# Where a one-step calculation creates electrons

An electronic level sits between two leads, the left one full of electrons and the right one empty. Electrons on the level also exchange energy with a vibration of 0.06 eV. Vibrations can't create or destroy electrons, so in a steady state as many must leave as enter.

The calculation behind this map is a common shortcut for such a model level. It works out the scattering from the level as it would be without the vibration, then corrects the level once and stops. The colour shows the resulting error, the leak $L$: red where electrons are created, blue where they are lost. The total lead broadening $\Gamma=\Gamma_L+\Gamma_R$, which measures how fast the level empties into the leads, is fixed at 0.2 eV.

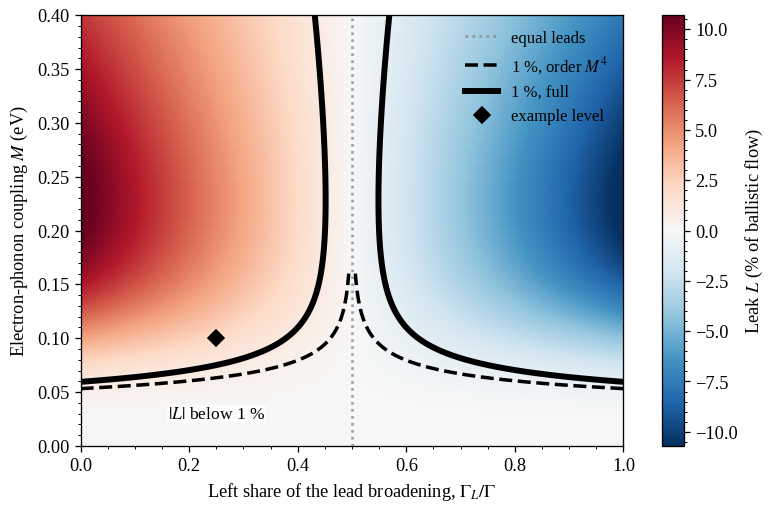

**1. The bottom edge is colourless.** Here the coupling $M$ is zero. Without scattering, there is nothing to miscount.

**2. The two halves are mirror images with opposite colours.** Describe the same device by its holes instead of its electrons. The full lead becomes the empty one, so the left share $f=\Gamma_L/\Gamma$ becomes $1-f$. A created electron becomes a lost hole, so the leak changes sign.

**3. The dotted line stays colourless all the way up.** At $f=1/2$ the mirror maps the device onto itself. The leak must equal its own negative, which leaves only zero, however strong the coupling.

**4. The dashed curve rises slowly at first, then steeply towards the centre.** It marks a 1 % leak according to the lowest-order formula, $|L|\propto|1-2f|\,M^4$. One factor $M^2$ is the strength of the scattering. The other is the change that scattering makes to the level: the shortcut mixes the uncorrected level with the corrected one, and electrons are miscounted only because the two differ.

The fourth power can be tested on the curve. At the left edge (a limit, since the current itself vanishes there) the curve starts near $M=0.053$ eV. At $f=0.25$ the factor $|1-2f|$ has halved, so $M$ must grow by $2^{1/4}\approx1.19$, to about 0.063 eV. Check the dashed curve above 0.25.

**5. The solid curve lies above the dashed one.** It marks 1 % in the full one-step result. More coupling is needed to reach the same leak, so the lowest-order formula overestimates the error here. The gap looks small, but a fourth power magnifies it. At the left edge the solid curve starts near 0.060 eV, where the formula would give

$$\left(\frac{0.060}{0.053}\right)^4\approx1.6\ \%$$

instead of 1 %.

**6. The diamond shows how quickly the formula fails.** It sits at $f=0.25$, $M=0.10$ eV. Scaling up from the dashed curve at the same $f$ predicts

$$\left(\frac{0.10}{0.063}\right)^4\approx6.3\ \%.$$

Now match the colour around the diamond to the colour bar: the full leak is only about a third of that.

**7. Higher up, the solid curves bend away from the centre.** Follow the left one upwards. It approaches the dotted line, runs almost vertically, then retreats. At its turning point, read off $f$: between there and the dotted line, the leak stays below 1 % at every coupling drawn. The colour at the side edges tells the same story, deepest at about the height of the turn and paler above it.

The reason is that scattering acts twice. It supplies the miscounted electrons, which makes the leak grow. It also broadens and shifts the level's response, and at strong coupling this weakens the response enough to win.

**8. A colourless region can therefore mean two different things.** Near the bottom, the scattering is weak and the shortcut has little to get wrong. Along the dotted line, symmetry cancels the leak even where the coupling is strong. Balanced currents are a necessary test of such a calculation, but only in the first case do they come from the smallness that justifies stopping after one step. To make the test a sharp one, choose unequal leads. Even then, a smaller leak need not mean a better justified shortcut: along the side edges, the leak falls by nearly a third between its peak and the top of the map, while the coupling keeps growing.

Repeating the correction until the level used to compute the scattering is also the level that comes out removes the leak everywhere on the map: every electron taken from one energy is then put back at another.